# Congruently evaporating composition of a regular-solution melt

**Question.** A binary melt of components A and B evaporates freely into a vacuum at constant temperature. Find the composition at which the departing vapour has the same composition as the melt, and state when such a composition exists. Decide whether evaporation drives the melt towards it or away from it. Evaluate the results for a model of an Al–Au melt at 1500 K.

## 1. Premises and conventions

The melt contains the amounts $n_A$ and $n_B$, in moles, with $n=n_A+n_B$. Its mole fractions are $x_A=n_A/n$ and $x_B=n_B/n$, and we write $x=x_A$, so that $x_B=1-x$. The molar masses are $M_A$ and $M_B$, the temperature is $T$ and the gas constant is $R$. The index $i$ stands for A or B.

1. **Melt.** The charge is liquid at all compositions considered. Its temperature is uniform and constant, and its composition is uniform up to and including the free surface. The surface has a constant area $S$, and no material is added.

2. **Regular solution.** The Gibbs energy of the melt is
$$
G=n_A\mu_A^0+n_B\mu_B^0+RT\left(n_A\ln x_A+n_B\ln x_B\right)+W\,\frac{n_An_B}{n}. \tag{1}
$$
Here $\mu_i^0$ is the chemical potential of pure liquid $i$, and the molar interaction energy $W$ does not depend on composition. Both are taken as independent of pressure. In this convention $W<0$ means that the interaction favours mixing. We require $W<2RT$ and abbreviate $w=W/(RT)$.

3. **Vapour.** The vapour is an ideal gas of single atoms A and B. The saturation pressures of the pure liquids at $T$ are $p_A$ and $p_B$. The equilibrium partial pressures over the alloy are written $P_A$ and $P_B$.

4. **Surface.** Every atom that strikes the surface from the vapour condenses. The rate at which the surface emits atoms is fixed by $T$ and $x$ and does not depend on the vapour above it.

5. **Free evaporation.** No emitted atom returns to the melt.

Let $J_A$ and $J_B$ be the amounts emitted per unit area and time, and let $J=J_A+J_B$. The composition of the departing vapour is defined as the fraction of A in this flux:

$$
y=\frac{J_A}{J_A+J_B}.
$$

Evaporation is called **congruent** when $y=x$ with $0<x<1$. The pure liquids are thus excluded from the definition.

## 2. Activity coefficients

The chemical potential of A in the melt is $\mu_A=\partial G/\partial n_A$ at fixed $T$ and $n_B$. The bracket in (1) equals $n_A\ln n_A+n_B\ln n_B-n\ln n$, and $\partial n/\partial n_A=1$. Its derivative is therefore

$$
(\ln n_A+1)-(\ln n+1)=\ln x_A .
$$

The derivative of the factor multiplying $W$ is

$$
\frac{\partial}{\partial n_A}\frac{n_An_B}{n}=\frac{n_B}{n}-\frac{n_An_B}{n^2}=x_B(1-x_A)=x_B^2 .
$$

Hence $\mu_A=\mu_A^0+RT\ln x_A+Wx_B^2$. Since (1) is symmetric in A and B, exchanging the labels gives $\mu_B$. With the activity coefficients $\gamma_i$ referred to the pure liquids,

$$
\mu_i=\mu_i^0+RT\ln(\gamma_ix_i),\qquad \ln\gamma_A=w(1-x)^2,\qquad \ln\gamma_B=wx^2 . \tag{2}
$$

Premise 1 needs a melt that does not separate into two liquids. To check this, differentiate the molar Gibbs energy $G/n$ twice with respect to $x$. The terms linear in $x$ drop out, leaving

$$
\frac{d^2(G/n)}{dx^2}=\frac{RT}{x(1-x)}-2W=\frac{RT\,D(x)}{x(1-x)},\qquad D(x)=1-2w\,x(1-x). \tag{3}
$$

For $w\le0$ we have $D\ge1$. For $0<w<2$ the inequality $x(1-x)\le\tfrac14$ gives $D\ge1-w/2>0$. The condition $W<2RT$ therefore makes $G/n$ strictly convex, and no separation into two liquids can lower the Gibbs energy.

## 3. Partial pressures and evaporation fluxes

**Equilibrium pressures.** The chemical potential of a component of an ideal gas changes by $RT\ln(P_i/p_i)$ when its partial pressure goes from $p_i$ to $P_i$. At the pressure $p_i$ the gas coexists with the pure liquid, so its chemical potential there is $\mu_i^0$. Thus

$$
\mu_i^{\text{vap}}=\mu_i^0+RT\ln\frac{P_i}{p_i}.
$$

Equilibrium with the alloy requires $\mu_i^{\text{vap}}=\mu_i$. Comparison with (2) gives

$$
P_A=\gamma_A\,x\,p_A,\qquad P_B=\gamma_B\,(1-x)\,p_B . \tag{4}
$$

**Arrival rate in equilibrium.** Suppose first that the melt is enclosed with its equilibrium vapour. The molar concentration of species $i$ in the gas is $P_i/(RT)$. The velocity component $v$ directed towards the surface has the Maxwell distribution

$$
f_i(v)=\sqrt{\frac{M_i}{2\pi RT}}\;\exp\!\left(-\frac{M_iv^2}{2RT}\right).
$$

Atoms with $v>0$ reach the surface within a time $dt$ if they start within a distance $v\,dt$ of it. The amount arriving per unit area and time is therefore

$$
Z_i=\frac{P_i}{RT}\int_0^\infty v\,f_i(v)\,dv=\frac{P_i}{RT}\sqrt{\frac{M_i}{2\pi RT}}\;\frac{RT}{M_i}=\frac{P_i}{\sqrt{2\pi M_iRT}} .
$$

**Emission rate.** By premise 4 all these atoms condense. In equilibrium the amount of each species in the melt is constant, so the surface emits species $i$ at the same rate $Z_i$. By the second part of premise 4 this emission is unchanged when the vapour is pumped away, and by premise 5 it is then the net loss. This is the Hertz–Knudsen law, $J_i=P_i/\sqrt{2\pi M_iRT}$. Inserting (4),

$$
J_A=x\,\gamma_A\,j_A,\qquad J_B=(1-x)\,\gamma_B\,j_B,\qquad j_i=\frac{p_i}{\sqrt{2\pi M_iRT}}, \tag{5}
$$

where $j_i$ is the flux from pure liquid $i$.

## 4. The congruent composition

Define the ratio of the pure fluxes and the separation factor by

$$
K=\frac{j_A}{j_B}=\frac{p_A\sqrt{M_B}}{p_B\sqrt{M_A}},\qquad \alpha(x)=\frac{\gamma_Aj_A}{\gamma_Bj_B}. \tag{6}
$$

Dividing the two fluxes in (5) gives $y/(1-y)=\alpha x/(1-x)$. Solving for $y$ and subtracting $x$,

$$
y=\frac{\alpha x}{1-x+\alpha x},\qquad y-x=\frac{x(1-x)(\alpha-1)}{1-x+\alpha x}. \tag{7}
$$

For $0<x<1$ both $x(1-x)$ and the denominator are positive. The difference $y-x$ therefore has the sign of $\alpha-1$, and congruent evaporation is equivalent to $\alpha=1$.

By (2), $\ln(\gamma_A/\gamma_B)=w\left[(1-x)^2-x^2\right]$. The terms in $x^2$ cancel, so that

$$
\ln\alpha=\ln K+w(1-2x). \tag{8}
$$

For $W\neq0$ this linear function of $x$ has a single zero, $x^*=\tfrac12+\ln K/(2w)$. Substituting $w=W/(RT)$ and inverting the argument of the logarithm gives the required composition:

$$
\boxed{\,x^*=\frac12-\frac{RT}{2W}\,\ln\frac{p_B\sqrt{M_A}}{p_A\sqrt{M_B}}\,} \tag{9}
$$

**Existence.** Equation (9) describes an alloy when $0<x^*<1$, that is, when $\lvert x^*-\tfrac12\rvert<\tfrac12$. Since $x^*-\tfrac12=\ln K/(2w)$, this is equivalent to

$$
\lvert W\rvert>RT\,\lvert\ln K\rvert . \tag{10}
$$

For negative $W$, a sufficiently strong interaction satisfies (10) at any given $K$. For positive $W$, (10) and premise 2 together require $\lvert\ln K\rvert<w<2$, which confines $K$ to the interval $e^{-2}<K<e^{2}$.

If (10) fails and $K\ne1$, the term $w(1-2x)$ in (8) is smaller in magnitude than $\ln K$ throughout $0<x<1$. Then $\ln\alpha$ has the sign of $\ln K$ in every alloy, and none evaporates congruently. The remaining case is $W=0$ with $K=1$, in which $\alpha=1$ and every composition is congruent.

**Position.** Let A be the component with the larger pure flux, so that $K>1$. Then $x^*<\tfrac12$ for $W<0$, and $x^*>\tfrac12$ for $W>0$. In both cases the activity coefficients at $x^*$ satisfy $\gamma_A/\gamma_B=1/K$ and so cancel the difference between the pure fluxes.

**Distinction from the azeotrope.** The azeotrope is the composition $x_{\text{az}}$ at which the enclosed equilibrium vapour matches the melt, $P_A/P_B=x/(1-x)$. By (4) this means $\gamma_Ap_A=\gamma_Bp_B$, which is the condition $\alpha=1$ with $K$ replaced by $p_A/p_B$. Therefore

$$
x_{\text{az}}=\frac12+\frac{RT}{2W}\ln\frac{p_A}{p_B},\qquad x^*-x_{\text{az}}=\frac{RT}{4W}\ln\frac{M_B}{M_A}. \tag{11}
$$

A melt of azeotropic composition that evaporates freely has $\alpha=\sqrt{M_B/M_A}$ by (6). For unequal masses its departing vapour is thus enriched in the lighter component.

## 5. Drift of the composition

**Material balance.** By premises 1 and 5 the amounts in the melt obey

$$
\frac{dn_A}{dt}=-SJ_A=-SJy,\qquad \frac{dn}{dt}=-SJ .
$$

Differentiating $n_A=nx$ and using both equations,

$$
n\frac{dx}{dt}=\frac{dn_A}{dt}-x\frac{dn}{dt}=-SJ\,(y-x).
$$

Let $n_0$ and $x_0$ be the initial amount and composition. Measure the progress of evaporation by $s=\ln(n_0/n)$, for which $ds/dt=SJ/n>0$. Dividing $dx/dt$ by this rate removes the area and the total flux:

$$
\frac{dx}{ds}=-(y-x)=-\frac{x(1-x)(\alpha-1)}{1-x+\alpha x}. \tag{12}
$$

By (5), $J$ is continuous and positive on $0\le x\le1$, so it has a positive lower bound. The melt is therefore used up in a finite time, during which $s$ runs from 0 to infinity.

**Direction.** Suppose that (10) holds. Equation (9) gives $\ln K=w(2x^*-1)$, and (8) becomes

$$
\alpha=\exp\left[-2w\,(x-x^*)\right]. \tag{13}
$$

Thus $\alpha-1$ has the sign of $-W(x-x^*)$. By (12), $dx/ds$ has the sign of $W(x-x^*)$ for $0<x<1$.

The right side of (12) is a smooth function of $x$ whose zeros in the interval $0\le x\le1$ are $0$, $x^*$ and $1$. Each zero is a constant solution. By the uniqueness theorem for ordinary differential equations, a solution that starts between two neighbouring zeros reaches neither of them at finite $s$. It is therefore monotonic and bounded, and it tends to a limit. That limit is a zero, because otherwise $\lvert dx/ds\rvert$ would stay above a positive bound and $x$ would leave the interval. Four cases follow for an initial alloy with $x_0\neq x^*$:

| Interaction | Initial melt | Separation factor | Vapour compared with melt | Course of $x$ as $n\to0$ |
|---|---|---|---|---|
| $W<0$ | $x_0>x^*$ | $\alpha>1$ | richer in A | falls to $x^*$ |
| $W<0$ | $x_0<x^*$ | $\alpha<1$ | poorer in A | rises to $x^*$ |
| $W>0$ | $x_0>x^*$ | $\alpha<1$ | poorer in A | rises to 1 |
| $W>0$ | $x_0<x^*$ | $\alpha>1$ | richer in A | falls to 0 |

**Free evaporation drives the melt towards $x^*$ for $W<0$ and away from it for $W>0$.** If (10) fails and $K\ne1$, the same argument applies with the zeros 0 and 1 alone. The melt then tends to the pure component with the smaller $j_i$.

**Rate of approach or departure.** Put $\delta=x-x^*$. To first order in $\delta$, (13) gives $\alpha-1=-2w\delta$. Because this factor is already of first order, the other factors in (7) may be evaluated at $x^*$, where the denominator equals 1. Hence

$$
y-x=\lambda\,\delta,\qquad \lambda=-\frac{2W}{RT}\,x^*(1-x^*). \tag{14}
$$

Equation (12) becomes $d\delta/ds=-\lambda\delta$, with the solution $\delta=\delta_0e^{-\lambda s}$ for an initial deviation $\delta_0$. To first order in the deviation, therefore,

$$
x-x^*=\delta_0\left(\frac{n}{n_0}\right)^{\lambda},\qquad y-x^*=(1+\lambda)(x-x^*). \tag{15}
$$

For $W<0$ the exponent $\lambda$ is positive, and the deviation halves each time the amount of melt is multiplied by $2^{-1/\lambda}$. In this case the vapour lies farther from $x^*$ than the melt, by the factor $1+\lambda$. For $W>0$ the exponent is negative and the deviation grows as $n$ falls, in agreement with the table.

**Deviations of any size.** Writing the denominator in (7) as $1+(\alpha-1)x$ splits the reciprocal into two terms:

$$
\frac{1}{y-x}=\frac{1}{1-x}+\frac{1}{x(1-x)(\alpha-1)} .
$$

Separating the variables in (12) and integrating from the initial to the current composition then gives

$$
\ln\frac{n_0}{n}=\ln\frac{1-x}{1-x_0}+\int_x^{x_0}\frac{du}{u(1-u)\left[\alpha(u)-1\right]} . \tag{16}
$$

The amount of A that has left the melt is $n_0x_0-nx$, and the total amount that has left is $n_0-n$. A deposit that collects all emitted atoms therefore has the mean composition

$$
\bar y=\frac{n_0x_0-nx}{n_0-n}. \tag{17}
$$

## 6. The total flux

From (2), $d\ln\gamma_A/dx=-2w(1-x)$ and $d\ln\gamma_B/dx=2wx$. With $D$ from (3), the product rule gives

$$
\frac{d(x\gamma_A)}{dx}=\gamma_AD,\qquad \frac{d\left[(1-x)\gamma_B\right]}{dx}=-\gamma_BD .
$$

Differentiating the sum of the fluxes (5) then yields

$$
\frac{dJ}{dx}=D\,(\gamma_Aj_A-\gamma_Bj_B)=D\,\gamma_Bj_B\,(\alpha-1). \tag{18}
$$

Since $D>0$, the slope has the sign of $\alpha-1$. By (13), the congruent composition is thus the minimum of $J(x)$ for $W<0$ and its maximum for $W>0$.

The product of (18) and (12) is $dJ/ds$. It equals $-(\alpha-1)^2$ times factors that are positive for $0<x<1$, so the total flux decreases as long as the evaporation of the alloy is not congruent. The melt accordingly moves towards a minimum of $J$ and away from a maximum, which confirms the directions found in Section 5.

At $x^*$ we have $\gamma_Aj_A=\gamma_Bj_B$, and by (5) this common value is the total flux $J^*$. Its logarithm is

$$
\ln J^*=\ln j_B+w\left(\frac12+\frac{\ln K}{2w}\right)^2=\ln j_B+\frac{\ln K}{2}+\frac w4+\frac{(\ln K)^2}{4w}.
$$

Because $j_B\sqrt K=\sqrt{j_Aj_B}$, this gives

$$
J^*=\sqrt{j_Aj_B}\;\exp\left[\frac w4+\frac{(\ln K)^2}{4w}\right]. \tag{19}
$$

A charge prepared at $x^*$ keeps both its composition and its flux, so its amount falls linearly with time, $n=n_0-SJ^*t$. Equations (9) and (19), and the direction of the drift, hold under premises 1 to 5 together with condition (10).

## 7. Numerical illustration: a model Al–Au melt

Take A = Al and B = Au at $T$ = 1500 K, with the given atomic masses 26.98 amu and 196.97 amu. Premises 1 to 5 are assumed for this model melt. Its assumed parameters are the saturation pressures $p_A$ = 1 Pa and $p_B$ = 0.1 Pa and the interaction energy $W$ = −100 kJ/mol. All the results below rest on these assumptions and belong to the model.

**Pure fluxes.** The thermal energy is $RT$ = 12.47 kJ/mol, so $w$ = −8.02 and the condition $w<2$ is met. Equation (5) gives $j_A$ = 0.0217 mol m⁻² s⁻¹ and $j_B$ = 8.05 × 10⁻⁴ mol m⁻² s⁻¹. Their ratio is $K$ = 27.0, the product of the pressure ratio 10 and the mass factor $\sqrt{M_B/M_A}$ = 2.70. Hence $\ln K$ = 3.30.

**Congruent composition.** The threshold in (10) is $RT\lvert\ln K\rvert$ = 41.1 kJ/mol. The assumed $\lvert W\rvert$ exceeds it, so a congruent composition exists. Equation (9) gives the aluminium mole fraction

**$x^*$ = 0.294,**

which corresponds to an aluminium mass fraction $x^*M_A/[x^*M_A+(1-x^*)M_B]$ of 5.41 %.

As a check, (2) gives $\gamma_A$ = 0.0185 and $\gamma_B$ = 0.499 at this composition. The products are $\gamma_Aj_A$ = 4.02 × 10⁻⁴ mol m⁻² s⁻¹ and $\gamma_Bj_B$ = 4.02 × 10⁻⁴ mol m⁻² s⁻¹. They agree with each other and with the value $J^*$ = 4.02 × 10⁻⁴ mol m⁻² s⁻¹ from (19).

By (11) the azeotrope lies at the higher aluminium fraction $x_{\text{az}}$ = 0.356. A charge of that composition would emit a vapour with $y$ = 0.599 into the vacuum.

The departing vapour is poorer in aluminium than the melt below $x^*$ and richer above it, so evaporation drives the melt towards $x^*$ from both sides. The figure shows $y$ from (7) against $x$ for the model melt at $T$ = 1500 K and $W$ = −100 kJ/mol, together with the equilibrium vapour fraction $P_A/(P_A+P_B)$, which crosses the diagonal at $x_{\text{az}}$ instead. With the same $K$ = 27.0 but $W=0$, the curve of $y$ lies above the diagonal for every alloy and no congruent composition exists.

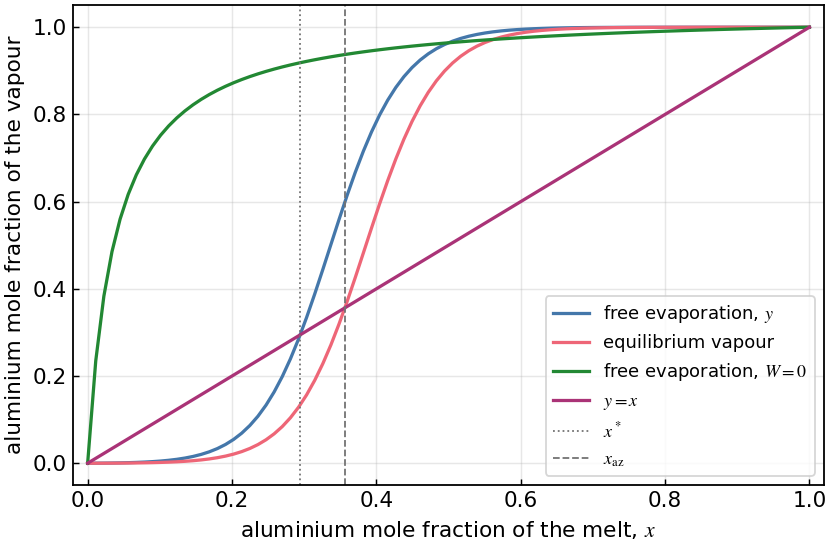

**Drift of an equimolar charge.** Since $W<0$, a charge with $x_0$ = 0.5 loses aluminium preferentially and moves down towards $x^*$. In the table, $\alpha$ follows from (13), $y$ from (7), $J$ from (5) and the remaining fraction $n/n_0$ from (16).

| Melt $x$ | $\alpha$ | Vapour $y$ | $J/J^*$ | $n/n_0$ |
|---|---|---|---|---|
| 0.50 | 27.0 | 0.964 | 3.78 | 1 |
| 0.45 | 12.1 | 0.908 | 2.37 | 0.898 |
| 0.40 | 5.44 | 0.784 | 1.54 | 0.799 |
| 0.35 | 2.44 | 0.568 | 1.13 | 0.676 |
| 0.30 | 1.09 | 0.319 | 1.001 | 0.359 |

The total flux falls from row to row towards $J^*$, as Section 6 requires. At the last row 64.1 % of the atoms have evaporated, and by (17) their mean aluminium fraction is $\bar y$ = 0.612.

Close to $x^*$ the exponent (14) is $\lambda$ = 3.33. To first order, the vapour then deviates from $x^*$ by 4.33 times the deviation of the melt, and both deviations halve each time a further 18.8 % of the remaining melt evaporates. As the charge is used up, melt and vapour of the model both tend to the aluminium fraction $x^*$ = 0.294.